\section*{Storage time of a step-recovery diode: the charge left behind}

The charge-control storage time assumes that the junction recovers at the moment when the stored charge reaches zero. We locate this assumption in the derivation and drop it. In a graded diode the junction recovers earlier, to first order by the time the carriers need to diffuse across the layer that holds them.

\subsection*{Model and conventions}

\begin{itemize}
\item The junction is one-sided, $n^+p$, with area $A$. The neutral $p$ region fills $x>0$, and $n(x,t)$ is its excess electron density. The elementary charge is $q>0$.
\item The acceptors are fully ionised and graded as $N_A\propto e^{x/\ell}$. The carriers are nondegenerate and the injection is low.
\item The lifetime $\tau$ and the electron diffusion coefficient $D$ are constants.
\item The terminal current $I$, positive in the forward direction, is carried across $x=0$ by electrons. Charging of the depletion layer and recombination inside it are left out of the model.
\item The drive is $I=I_F$ for $-t_F<t<0$ and $I=-I_R$ for $t>0$, with $I_F,I_R>0$ and $\rho=I_F/I_R$. Before the pulse $n=0$.
\end{itemize}

The holes are in equilibrium with density $N_A(x)$, which requires a field $k_BT/(q\ell)$ along $+x$ at temperature $T$. By the Einstein relation this field drives electrons toward the junction at the speed $v=D/\ell$. The electron flux $\Phi$ and the continuity equation are
\begin{equation}
\Phi=-D\frac{\partial n}{\partial x}-vn,\qquad
\frac{\partial n}{\partial t}+\frac{n}{\tau}=-\frac{\partial\Phi}{\partial x},
\label{eq:transport}
\end{equation}
with $qA\,\Phi(0,t)=I(t)$ and with $n$ and $\Phi$ vanishing as $x\to\infty$.

By the law of the junction, $n(0,t)$ is proportional to $e^{qV/k_BT}-1$, where $V$ is the junction voltage. We define the storage time $t_s$ as the instant at which $V$ passes through zero:
\begin{equation}
n(0,t_s)=0.
\label{eq:end}
\end{equation}
Besides $\tau$ the model contains a second time, the diffusion time across the grading length. We write
\begin{equation}
\theta=\frac{\ell^2}{D},\qquad \epsilon=\frac{\theta}{\tau}.
\label{eq:theta}
\end{equation}

\subsection*{Where the assumption enters}

\paragraph{Step 1: charge balance.}
Let $Q=qA\int_0^\infty n\,dx$ be the magnitude of the stored charge. Integration of \eqref{eq:transport} over $x$ gives
\begin{equation}
\frac{dQ}{dt}+\frac{Q}{\tau}=I .
\label{eq:balance}
\end{equation}
No shape of the profile has been used. The pulse leaves the charge $Q_F=I_F\tau(1-e^{-t_F/\tau})$. For $t>0$,
\begin{equation}
Q(t)=-I_R\tau+(Q_F+I_R\tau)e^{-t/\tau}
=I_R\tau\left[e^{(t_{s0}-t)/\tau}-1\right],
\label{eq:Q}
\end{equation}
where
\begin{equation}
t_{s0}=\tau\ln\left[1+\frac{I_F}{I_R}\left(1-e^{-t_F/\tau}\right)\right]
\label{eq:ts0}
\end{equation}
is the zero of $Q$.

\paragraph{Step 2: end of storage.}
Charge control identifies $t_s$ with $t_{s0}$. But \eqref{eq:end} is a condition on the density at the edge, and $Q$ is an integral over the whole layer. The two vanish together if the profile keeps a fixed shape, so that $n(0,t)\propto Q(t)$. This is the quasi-static assumption, and it enters here.

The boundary condition contradicts it at the end of storage. With $n(0,t_s)=0$ the drift flux at the edge is zero, so diffusion carries the whole reverse current:
\begin{equation}
\left.\frac{\partial n}{\partial x}\right|_{x=0,\;t=t_s}=\frac{I_R}{qAD}>0 .
\label{eq:slope}
\end{equation}
Electrons therefore remain behind the edge. We keep Step 1 and replace Step 2 by \eqref{eq:end}.

\subsection*{First correction}

Measure the edge density as a charge,
\begin{equation}
Q_e(t)=qA\ell\,n(0,t).
\end{equation}
In the continuity equation the transport terms have the rate $D/\ell^2=1/\theta$. Suppose this rate is large compared with $1/\tau$ and with the inverse of the time since the last switching of the current. Drift and diffusion then balance at lowest order, and
\begin{equation}
n^{(0)}=\frac{Q}{qA\ell}\,e^{-x/\ell},\qquad Q_e=Q .
\end{equation}
The shape is fixed, so this order gives \eqref{eq:ts0}.

For the next order put $n^{(0)}$ into the left side of the continuity equation. By \eqref{eq:balance} that side becomes $Ie^{-x/\ell}/(qA\ell)$. Integration from $x$ to infinity gives the flux
\begin{equation}
\Phi=\frac{I}{qA}\,e^{-x/\ell}.
\end{equation}
The flux law can be written $\Phi=-De^{-x/\ell}\,\partial_x(ne^{x/\ell})$. Hence $ne^{x/\ell}$ is linear in $x$:
\begin{equation}
n=\left[n(0,t)-\frac{I\,x}{qAD}\right]e^{-x/\ell}.
\label{eq:profile}
\end{equation}
Integrate once more, with $\int_0^\infty xe^{-x/\ell}dx=\ell^2$:
\begin{equation}
Q_e=Q+\theta I .
\label{eq:edge}
\end{equation}
Forward current raises the edge density above its quasi-static value, and reverse current lowers it.

At $Q_e=0$ the profile \eqref{eq:profile} is $(I_R/qAD)\,xe^{-x/\ell}$. It has the slope \eqref{eq:slope}, peaks at $x=\ell$ and holds the charge $I_R\theta$. Near its zero, $Q$ falls at the rate $I_R$ by \eqref{eq:Q}. To first order in $\theta$, therefore,
\begin{equation}
t_s\simeq\tau\ln\left[1+\frac{I_F}{I_R}\left(1-e^{-t_F/\tau}\right)\right]-\theta,
\qquad Q(t_s)\simeq I_R\theta .
\label{eq:first}
\end{equation}
The shift contains neither the currents nor the pulse length. A larger $I_R$ leaves proportionally more charge behind, and would also have removed it proportionally faster.

\subsection*{Full solution and remainder}

\paragraph{Response of the edge density.}
To bound the error of \eqref{eq:first}, solve \eqref{eq:transport} without expansion. Take the Laplace transform, marked by a hat, with time counted from the onset of the current. Let $s$ be the transform variable and $\sigma=s+1/\tau$. The decaying solution is $\hat n\propto e^{-kx}$, with
\begin{equation}
Dk^2-vk=\sigma,\qquad k\ell=\frac{1+\sqrt{1+4\theta\sigma}}{2}.
\end{equation}
The boundary condition reads $qA(Dk-v)\,\hat n(0)=\hat I$, and $Dk-v=\sigma/k$. Thus
\begin{equation}
\hat Q_e=\frac{k\ell}{\sigma}\,\hat I,\qquad \hat Q=\frac{\hat I}{\sigma}.
\label{eq:laplace}
\end{equation}
The expansion $k\ell=1+\theta\sigma+\dots$ reproduces \eqref{eq:edge}.

Put $a=1/(4\theta)$. The inverse transform of $\sqrt{s+a}/s$ is $e^{-at}/\sqrt{\pi t}+\sqrt a\,\mathrm{erf}\sqrt{at}$. With the shift from $s$ to $\sigma$, the response of $Q_e$ to a unit impulse of current is
\begin{equation}
h(t)=e^{-t/\tau}\,[1+r(t)],\qquad
r(t)=\sqrt{\frac{\theta}{\pi t}}\,e^{-at}-\frac12\,\mathrm{erfc}\sqrt{at}.
\label{eq:h}
\end{equation}
Charge control keeps the $1$ and drops $r$. The function $r$ has area $\theta$, vanishes at infinity and has the derivative
\begin{equation}
r'(t)=-\frac12\sqrt{\frac{\theta}{\pi}}\;t^{-3/2}e^{-at}<0 .
\label{eq:rprime}
\end{equation}
So $r$ and $h$ are positive and decreasing.

The response to a unit step of current is $H(t)=\int_0^t h\,dt'$. With
\begin{equation}
b=a+\frac1\tau,\qquad w=\sqrt{1+4\epsilon},\qquad g=\frac{1+w}{2},
\end{equation}
it is
\begin{equation}
H(t)=\frac{\tau}{2}\left[1+w\,\mathrm{erf}\sqrt{bt}-e^{-t/\tau}\left(1+\mathrm{erf}\sqrt{at}\right)\right],
\label{eq:H}
\end{equation}
as follows from $H(0)=0$ and differentiation. Separate the tail of $r$:
\begin{equation}
H(t)=\tau\left(g-e^{-t/\tau}\right)-\Lambda(t),\qquad
\Lambda(t)=\int_t^\infty e^{-t'/\tau}r(t')\,dt' .
\label{eq:split}
\end{equation}
The tail $\Lambda$ is positive and decreasing.

\paragraph{Recovery condition.}
The drive is a step $I_F$ at $-t_F$ plus a step $-(I_F+I_R)$ at zero. By superposition, \eqref{eq:end} becomes
\begin{equation}
\rho\,H(t_s+t_F)=(1+\rho)\,H(t_s).
\label{eq:root}
\end{equation}
For $t>0$, $Q_e$ has the derivative $I_Fh(t+t_F)-(I_F+I_R)h(t)$, which is negative because $h$ is positive and decreasing. It runs from $I_FH(t_F)>0$ toward $-gI_R\tau$. Equation \eqref{eq:root} thus has one root. Insert \eqref{eq:split} and use \eqref{eq:ts0}:
\begin{equation}
t_s=t_{s0}-\tau\ln(g-\delta),\qquad
\delta=\frac{(1+\rho)\Lambda(t_s)-\rho\,\Lambda(t_s+t_F)}{\tau}>0 .
\label{eq:full}
\end{equation}

\paragraph{Bounds on the shift.}
Define $\Delta=t_{s0}-t_s$. Up to $t_s$ the edge density is not negative, so the maximum principle for \eqref{eq:transport} gives $n\ge0$ throughout the layer. With \eqref{eq:slope} this gives $Q(t_s)>0$, and \eqref{eq:Q} then gives $\Delta>0$. On the other side, $\delta>0$ gives $\Delta<\tau\ln g$. Finally $g(g-1)=\epsilon$ and $g>1$ give $\ln g<g-1<\epsilon$. Together,
\begin{equation}
0<\Delta<\tau\ln g<\theta .
\label{eq:bounds}
\end{equation}
Within the model, charge control overestimates the storage time for every $\rho$ and $t_F$, and by less than $\theta$.

\paragraph{Size of the remainder.}
Integrate \eqref{eq:rprime} twice from $t$ to infinity, each time replacing the power of the integration variable by its value at $t$. With $e^{-t'/\tau}<1$ this yields
\begin{equation}
\Lambda(t)<\bar\Lambda(t)=\frac{8\theta}{\sqrt\pi}\left(\frac{\theta}{t}\right)^{3/2}e^{-t/4\theta}.
\label{eq:tail}
\end{equation}
Let $t_1=t_{s0}-\tau\ln g$ be positive. Since $t_s>t_1$, we have $\delta<\bar\delta=(1+\rho)\bar\Lambda(t_1)/\tau$. For $\bar\delta<g$ it follows that
\begin{equation}
0<t_s-t_1<-\tau\ln\left(1-\bar\delta/g\right).
\label{eq:rem}
\end{equation}
As $\epsilon\to0$ at fixed $\rho$ and $t_F/\tau$, this bound vanishes faster than any power of $\epsilon$. The power series of the shift therefore comes from $\ln g=\epsilon-\frac32\epsilon^2+O(\epsilon^3)$:
\begin{equation}
t_s=t_{s0}-\theta+\frac{3\theta^2}{2\tau}+O\!\left(\frac{\theta^3}{\tau^2}\right).
\label{eq:series}
\end{equation}
This confirms \eqref{eq:first} and supplies the next term.

\subsection*{Size in a GaAs diode}

Take a GaAs diode with $\tau=$ 1 ns, driven by pulses of length $t_F=$ 0.5 ns with $\rho=$ 1. For the graded layer we assume $D=$ 100 cm$^2$/s and $\ell=$ 300 nm. These two are assumed parameters, so the corrections below are those of the model diode. They give $\theta=$ 9 ps and $\epsilon=$ 0.00900.

\begin{itemize}
\item Charge control, \eqref{eq:ts0}: $t_{s0}=$ 331.8 ps.
\item First correction, \eqref{eq:first}: $t_s\simeq$ 322.8 ps, a reduction by 2.7\,\%.
\item The second-order term of \eqref{eq:series} adds back 0.12 ps.
\item The root of \eqref{eq:root} is $t_s=$ 322.9 ps. By \eqref{eq:rem} it exceeds $t_1$ by less than 0.048 fs.
\item By \eqref{eq:Q}, the charge still stored at $t_s$ is 2.3\,\% of $Q_F$.
\end{itemize}

The finite pulse raises the relative weight of the correction. For $t_F\to\infty$ charge control gives $\tau\ln(1+\rho)=$ 693 ps, of which the same $\theta$ is 1.3\,\%. The pulse of 0.5 ns stores 39.3\,\% of the steady charge $I_F\tau$, which shortens $t_{s0}$ and leaves $\theta$ unchanged.

\paragraph{Dependence on the drive.}
The table keeps $\tau$, $t_F$ and $\theta$ fixed. The column $t_s$ is the root of \eqref{eq:root}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\rho$ & $t_{s0}$ (ps) & $t_{s0}-\theta$ (ps) & $t_s$ (ps) & $\Delta$ (ps) & $\Delta/t_{s0}$ (\%)\\
\hline
4 & 945.4 & 936.4 & 936.5 & 8.88 & 0.9\\
1 & 331.8 & 322.8 & 322.9 & 8.88 & 2.7\\
0.25 & 93.8 & 84.8 & 85.0 & 8.81 & 9.4\\
0.1 & 38.6 & 29.6 & 30.4 & 8.18 & 21.2\\
0.02 & 7.8 & $-1.2$ & 3.3 & 4.57 & 58.3\\
\hline
\end{tabular}
\end{center}

In the first three rows $\Delta$ lies within 3\,\% of $\theta$, so the relative correction follows $\theta/t_{s0}$ and grows with the reverse current. In the last row $t_{s0}<\theta$. The first-order formula then gives a negative time, and \eqref{eq:root} must be solved instead.

\paragraph{Dependence on the grading.}
Now keep $\rho=$ 1 and vary the assumed $\ell$. Doubling $\ell$ multiplies $\theta$ by four.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\ell$ (nm) & $\theta$ (ps) & $\tau\ln g$ (ps) & $\Delta$ (ps) & $\Delta/t_{s0}$ (\%)\\
\hline
150 & 2.25 & 2.24 & 2.24 & 0.7\\
300 & 9 & 8.88 & 8.88 & 2.7\\
600 & 36 & 34.2 & 33.7 & 10.2\\
1200 & 144 & 120 & 92.9 & 28.0\\
\hline
\end{tabular}
\end{center}

Uniform doping is the limit $\ell\to\infty$ at fixed $D$ and $\tau$. There $H/\sqrt{\theta\tau}\to\mathrm{erf}\sqrt{t/\tau}$, and \eqref{eq:root} becomes
\begin{equation}
\rho\,\mathrm{erf}\sqrt{\frac{t_s+t_F}{\tau}}=(1+\rho)\,\mathrm{erf}\sqrt{\frac{t_s}{\tau}} .
\end{equation}
This equation contains neither $D$ nor $\ell$. For the same lifetime and drive its root is $t_s=$ 113 ps, and charge control is too long by a factor of 2.9. The small error of \eqref{eq:ts0} in the graded diode is thus due to the field that holds the charge near the junction.

The shift $\Delta$ follows $\theta=\ell^2/D$ for steep grading, bends away as $\theta$ becomes comparable with $t_{s0}$, and levels off toward the 218 ps of uniform doping. The figure shows $\Delta$ from the root of \eqref{eq:root} against $\ell$, at fixed $\tau=$ 1 ns, $t_F=$ 0.5 ns, $\rho=$ 1 and $D=$ 100 cm$^2$/s. The curves $\tau\ln g$ and $\theta$ lie above it throughout, as \eqref{eq:bounds} requires, but are good estimates only at small $\ell$.

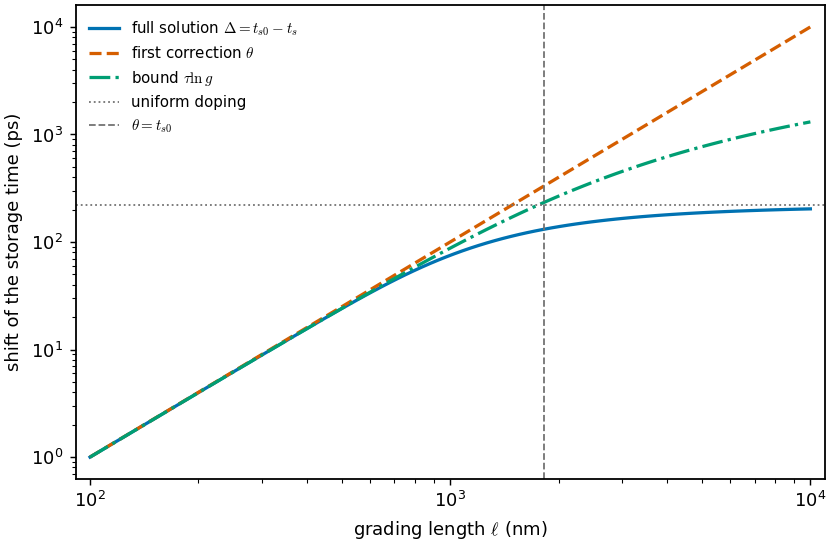

\paragraph{Range of validity.}
The root of \eqref{eq:root} and the bounds \eqref{eq:bounds} rest on the premises of the model: low injection, exponential grading, constant $D$ and $\tau$, an abruptly switched current and no depletion-layer charge or recombination. The first correction $-\theta$ needs in addition $\theta\ll\tau$ and $\tau\delta\ll\theta$. By \eqref{eq:tail}, the second condition is met when $t_1>0$ and $(1+\rho)\bar\Lambda(t_1)\ll\theta$.